\section*{How does the variance of the level energies of $l^N$ depend on $N$?}

I am looking at $4d^N$ configurations of tin ions in 13.5 nm light sources. Listing every level is laborious, and I mainly want the width of the energy distribution of a configuration. How does its variance depend on $N$ when the electrons repel each other and also have spin--orbit coupling? Can I add the two contributions, or is there a cross term? I would like a derivation that I can follow line by line.

\section*{Answer}

The variances add. With $g=4l+2$ spin-orbitals in the shell and $l\ge 1$,
\begin{equation}
\sigma^2(N)=\frac{N(N-1)(g-N)(g-N-1)}{2(g-2)(g-3)}\,\sigma_C^2(2)+\frac{N(g-N)}{g-1}\,\frac{\zeta^2\,l(l+1)}{4}.
\end{equation}
Here $\sigma_C^2(2)$ is the Coulomb variance of two electrons in the same shell, and $\zeta$ is the spin--orbit parameter. The proof finds the $N$ at which each contribution must vanish. A bound on the polynomial degree then leaves one constant to fix.

\subsection*{1. Premises and conventions}

The Hamiltonian is restricted to one configuration $l^N$, and all $N$ electrons share one radial function. Up to a constant that depends on $N$ alone,
\begin{equation}
H=V+H_1,\qquad V=\sum_{i<j}\frac{e^2}{4\pi\varepsilon_0 r_{ij}},\qquad H_1=\zeta\sum_i \mathbf l_i\cdot\mathbf s_i ,
\end{equation}
with angular momenta in units of $\hbar$. The constant shifts all levels equally and drops out of the variance.

Every quantum state has the same weight, so a level with angular momentum $J$ counts $2J+1$ times. The average of an operator $A$ over the configuration is
\begin{equation}
\langle A\rangle_N=\binom{g}{N}^{-1}\mathrm{Tr}_N A,\qquad \sigma^2(N)=\langle H^2\rangle_N-\langle H\rangle_N^2 .
\end{equation}
A trace is independent of the basis. These averages over Slater determinants are therefore equal to the averages over the eigenstates of $H$.

Let $a,b,c,d$ label the spin-orbitals, with creation operators $a_a^\dagger$. In terms of antisymmetrised matrix elements,
\begin{equation}
V=\frac14\sum_{abcd}V_{ab,cd}\,a_a^\dagger a_b^\dagger a_d a_c,\qquad V_{ab,cd}=\langle ab|v|cd\rangle-\langle ab|v|dc\rangle .
\end{equation}

\subsection*{2. Averages are polynomials in $N$}

A $k$-body operator is a sum of products of $k$ creation operators followed by $k$ annihilation operators. Such a product has a diagonal element in a determinant only if it removes and restores the same $k$ spin-orbitals. Up to sign it then acts as $n_{a_1}\cdots n_{a_k}$, with distinct labels and occupation numbers $n_a$.

Of the $\binom gN$ determinants, $\binom{g-k}{N-k}$ contain all $k$ chosen spin-orbitals. Hence
\begin{equation}
\langle n_{a_1}\cdots n_{a_k}\rangle_N=\frac{\binom{g-k}{N-k}}{\binom gN}=\frac{N(N-1)\cdots(N-k+1)}{g(g-1)\cdots(g-k+1)} .
\end{equation}
This is a polynomial of degree $k$ in $N$, and it correctly gives zero for $N<k$. The average of any $k$-body operator with coefficients independent of $N$ is therefore a polynomial of degree at most $k$, valid for $N=0,1,\dots,g$.

Now multiply two such operators and bring the product to normal order. Each contraction removes one creation and one annihilation operator. A product of two two-body operators thus contains 4-, 3- and 2-body parts. A one-body operator times a two-body operator gives 3- and 2-body parts, and two one-body operators give 2- and 1-body parts. The averages have degrees at most 4, 3 and 2 respectively.

\subsection*{3. Centring the Coulomb interaction}

Summing over one electron of a pair defines a one-electron matrix,
\begin{equation}
G_{ac}=\sum_b V_{ab,cb}.
\end{equation}
The Coulomb interaction is invariant under rotations of all orbital coordinates and, separately, under rotations of all spins. The sum over $b$ covers the whole shell, so $G$ commutes with both kinds of rotation. The one-electron space, with orbital angular momentum $l$ and spin $1/2$, is irreducible under the two groups taken together. Schur's lemma gives $G_{ac}=\kappa\,\delta_{ac}$.

The constant follows from the mean pair energy
\begin{equation}
\bar v=\langle V\rangle_2=\frac{1}{g(g-1)}\sum_{ab}V_{ab,ab}=\frac{\kappa}{g-1}.
\end{equation}
Subtract $\bar v$ from the interaction of every pair:
\begin{equation}
W=V-\frac{N(N-1)}2\,\bar v,\qquad W_{ab,cd}=V_{ab,cd}-\bar v\,(\delta_{ac}\delta_{bd}-\delta_{ad}\delta_{bc}).
\end{equation}
At fixed $N$ this shifts the energies by a constant. Since $\sum_b(\delta_{ac}\delta_{bb}-\delta_{ab}\delta_{bc})=(g-1)\delta_{ac}$, the new interaction obeys
\begin{equation}
\sum_b W_{ab,cb}=0\quad\text{for all }a,c.
\end{equation}
Setting $c=a$ and summing over $a$ also gives $\sum_{ab}W_{ab,ab}=0$. The average of $W$ is proportional to this sum, so $\langle W\rangle_N=0$ for every $N$.

\subsection*{4. Four fillings at which $W$ vanishes}

For $N=0$ and $N=1$ there is no pair, so $W$ gives zero on every state.

For $N=g$ there is one state, the filled shell $|F\rangle$, and $W|F\rangle=\frac12\sum_{ab}W_{ab,ab}|F\rangle=0$.

For $N=g-1$ the states are $a_q|F\rangle$. From the anticommutation rules,
\begin{equation}
[a_q,W]=\frac12\sum_{bcd}W_{qb,cd}\,a_b^\dagger a_d a_c .
\end{equation}
Acting on $|F\rangle$, the operator $a_b^\dagger$ can refill one of the two holes and nothing else. The case $b=d$ leaves $a_c|F\rangle$, while $b=c$ leaves $-a_d|F\rangle$. By the antisymmetry $W_{qb,bd}=-W_{qb,db}$ the two contributions are equal, and
\begin{equation}
[a_q,W]|F\rangle=\sum_c\Big(\sum_b W_{qb,cb}\Big)a_c|F\rangle=0 .
\end{equation}
Because $W|F\rangle=0$, it follows that $W a_q|F\rangle=a_qW|F\rangle-[a_q,W]|F\rangle=0$. A single hole therefore feels no centred interaction, just as a single electron feels none.

\subsection*{5. Coulomb variance}

Since $\langle W\rangle_N=0$, the Coulomb variance is $\sigma_C^2(N)=\langle W^2\rangle_N$. It is a polynomial of degree at most 4, and it vanishes at the four distinct values $N=0,1,g-1,g$. Therefore
\begin{equation}
\sigma_C^2(N)=C\,N(N-1)(g-N)(g-N-1).
\end{equation}
At $N=2$ the right-hand side is $2(g-2)(g-3)C$, which fixes $C$:
\begin{equation}
\sigma_C^2(N)=\frac{N(N-1)(g-N)(g-N-1)}{2(g-2)(g-3)}\,\sigma_C^2(2).
\end{equation}
The pair variance must be evaluated with the same interaction, hence the same radial function, as is used for $N$ electrons.

\subsection*{6. Spin--orbit variance}

Let $h=\zeta\,\mathbf l\cdot\mathbf s$ be the one-electron operator. Its trace over the shell is zero, because each component of $\mathbf s$ is traceless. Hence $\langle H_1\rangle_N=N\,\mathrm{tr}\,h/g=0$, and on the filled shell $H_1|F\rangle=(\mathrm{tr}\,h)|F\rangle=0$.

The average $\langle H_1^2\rangle_N$ has degree at most 2 and vanishes at $N=0$ and $N=g$. It is thus proportional to $N(g-N)$. Its value at $N=1$ is $\mathrm{tr}\,h^2/g$, so
\begin{equation}
\sigma_{so}^2(N)=\frac{N(g-N)}{g-1}\,\frac{\mathrm{tr}\,h^2}{g}.
\end{equation}
For the remaining trace, rotational symmetry gives
\begin{equation}
\mathrm{tr}(l_il_j)=\delta_{ij}\,\frac{(2l+1)\,l(l+1)}3,\qquad \mathrm{tr}(s_is_j)=\frac{\delta_{ij}}2 .
\end{equation}
The three equal components add up to $\mathrm{tr}\,h^2=\zeta^2(2l+1)l(l+1)/2$. Division by $g=2(2l+1)$ yields
\begin{equation}
\sigma_{so}^2(N)=\frac{N(g-N)}{4(g-1)}\,\zeta^2\,l(l+1).
\end{equation}

\subsection*{7. Why there is no cross term}

Both operators have zero average, and the trace is cyclic. The total variance is therefore
\begin{equation}
\sigma^2(N)=\langle W^2\rangle_N+\langle H_1^2\rangle_N+2\langle H_1W\rangle_N .
\end{equation}
The last average has degree at most 3. By section 4 it vanishes at the four values $N=0,1,g-1,g$. A polynomial of degree at most 3 with four distinct zeros is identically zero, so $\langle H_1W\rangle_N=0$ for every $N$. This proves the formula at the top.

The same fact can be read from the group $U(g)$ of unitary changes of the spin-orbitals. The coefficients of a two-body operator form a space of dimension $[g(g-1)/2]^2$, which for $g\ge4$ splits into a scalar, the adjoint representation and one further irreducible representation. Contracting one index pair maps this space onto all one-body matrices, that is, onto the scalar and the adjoint. The operators with zero contraction form the third part, whose dimension is
\begin{equation}
\left[\frac{g(g-1)}2\right]^2-g^2=\frac{g^2(g-3)(g+1)}4 .
\end{equation}
The operator $W$ lies there, whereas the traceless $H_1$ lies in the adjoint, of dimension $g^2-1$. For $g\ge6$ the third part is the larger, so the two are inequivalent. The product $\mathrm{Tr}_N(A^\dagger B)$ is invariant under $U(g)$, and Schur's lemma makes it zero between inequivalent irreducible representations. It is the centred interaction $W$, not $V$ with its scalar part, that belongs to a single irreducible representation.

\subsection*{8. Dependence on filling}

Put $x=N(g-N)$. Then
\begin{equation}
N(N-1)(g-N)(g-N-1)=x\,(x-g+1).
\end{equation}
Both variances depend on $N$ through $x$ alone, so at fixed $\sigma_C^2(2)$ and $\zeta$ they are unchanged under $N\to g-N$. For $1\le N\le g-1$ one has $x\ge g-1$, where $x(x-g+1)$ increases with $x$. Unless the parameters themselves are zero, both contributions are largest at half filling, $N=g/2$.

\subsection*{9. The pair variance from Slater integrals}

The multipole expansion of $1/r_{12}$ gives the energy of the $l^2$ term with total orbital angular momentum $L$ as
\begin{equation}
E_L=\sum_{k}F^k(-1)^L(2l+1)^2
\begin{pmatrix} l&k&l\\0&0&0\end{pmatrix}^2
\left\{\begin{matrix} l&l&L\\ l&l&k\end{matrix}\right\},\qquad k=0,2,\dots,2l .
\end{equation}
The Slater integrals $F^k$ include the factor $e^2/4\pi\varepsilon_0$. Antisymmetry requires $S=0$ for even $L$ and $S=1$ for odd $L$. The $k=0$ part equals $F^0$ for every term and drops out of the variance:
\begin{equation}
\sigma_C^2(2)=\frac{2}{g(g-1)}\sum_L(2S+1)(2L+1)(E_L-\bar v)^2 .
\end{equation}

A $p$ shell allows a direct check of the Coulomb formula. For $l=1$ and in units of $F^2/25$, the energies above $F^0$ are $10$, $-5$ and $1$ for $^1S$, $^3P$ and $^1D$. On these pair states the interaction acts as
\begin{equation}
10-\tfrac32(\mathbf l_1+\mathbf l_2)^2-6(\mathbf s_1+\mathbf s_2)^2 .
\end{equation}
For three electrons $\sum_{i<j}(\mathbf l_i+\mathbf l_j)^2=\mathbf L^2+\sum_i\mathbf l_i^2$, and likewise for the spins. Summing over the three pairs gives
\begin{equation}
E=\tfrac{15}2-\tfrac32L(L+1)-6S(S+1).
\end{equation}
The terms $^4S$, $^2D$ and $^2P$ of $p^3$ lie at $-15$, $-6$ and $0$, with $4$, $10$ and $6$ states. Their variance is 27, against 18 for $p^2$. The ratio is $3/2$, as the formula gives for $g=6$ and $N=3$.

\subsection*{10. Illustration: $4d^4$ in a tin ion}

Tin has atomic number 50. The closed shells from $1s$ to $4p$ hold 36 electrons, so an ion with configuration $4d^4$ outside them has charge number 10. I take a model ion with assumed parameters $F^2=$ 10 eV, $F^4=$ 7 eV and $\zeta=$ 0.5 eV. For $l=2$ the shell has $g=10$, and the pair terms are as follows.

\begin{center}
\begin{tabular}{lcc}
Term of $d^2$ & States & $E_L-F^0$ (eV)\\ \hline
$^1S$ & 1 & 4.86\\
$^3P$ & 9 & 0.0952\\
$^1D$ & 5 & −0.0408\\
$^3F$ & 21 & −1.78\\
$^1G$ & 9 & 0.832
\end{tabular}
\end{center}

The weighted mean is $\bar v-F^0=$ −0.540 eV, and the pair variance is $\sigma_C^2(2)=$ 1.84 eV$^2$. For $N=4$ the two prefactors are
\begin{equation}
\frac{4\cdot3\cdot6\cdot5}{2\cdot8\cdot7}=\frac{45}{14},\qquad \frac{4\cdot6}{4\cdot9}\cdot2\cdot3=4 .
\end{equation}
The Coulomb part is then $\sigma_C^2(4)=$ 5.93 eV$^2$ and the spin--orbit part $\sigma_{so}^2(4)=4\zeta^2=$ 1.00 eV$^2$. Without a cross term they add to 6.93 eV$^2$, which gives a standard deviation of
\begin{equation}
\sigma(4)=\sqrt{\sigma_C^2(4)+\sigma_{so}^2(4)},
\end{equation}
or 2.63 eV for this model ion.

To translate this into wavelength, suppose that a transition from some upper level to a $4d^4$ level at the mean energy emits at 13.5 nm, a photon energy of 91.8 eV. A transition from the same upper level to a $4d^4$ level one standard deviation above the mean has a photon energy lower by $\sigma(4)$. In the model it emits at 13.9 nm.

How do the two contributions to the variance change as the $4d$ shell fills? The plot shows them and their sum against $N$, with $F^2=$ 10 eV, $F^4=$ 7 eV and $\zeta=$ 0.5 eV held fixed; only integer $N$ correspond to configurations. At $N=1$ and $N=9$ the spin–orbit part stands alone, from $N=2$ to $N=8$ the Coulomb part is the larger, and both peak at half filling, $N=5$.

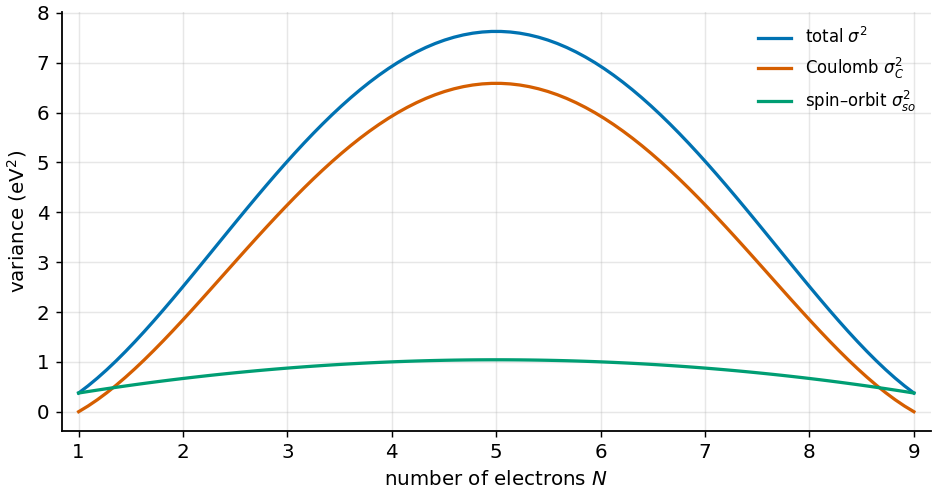

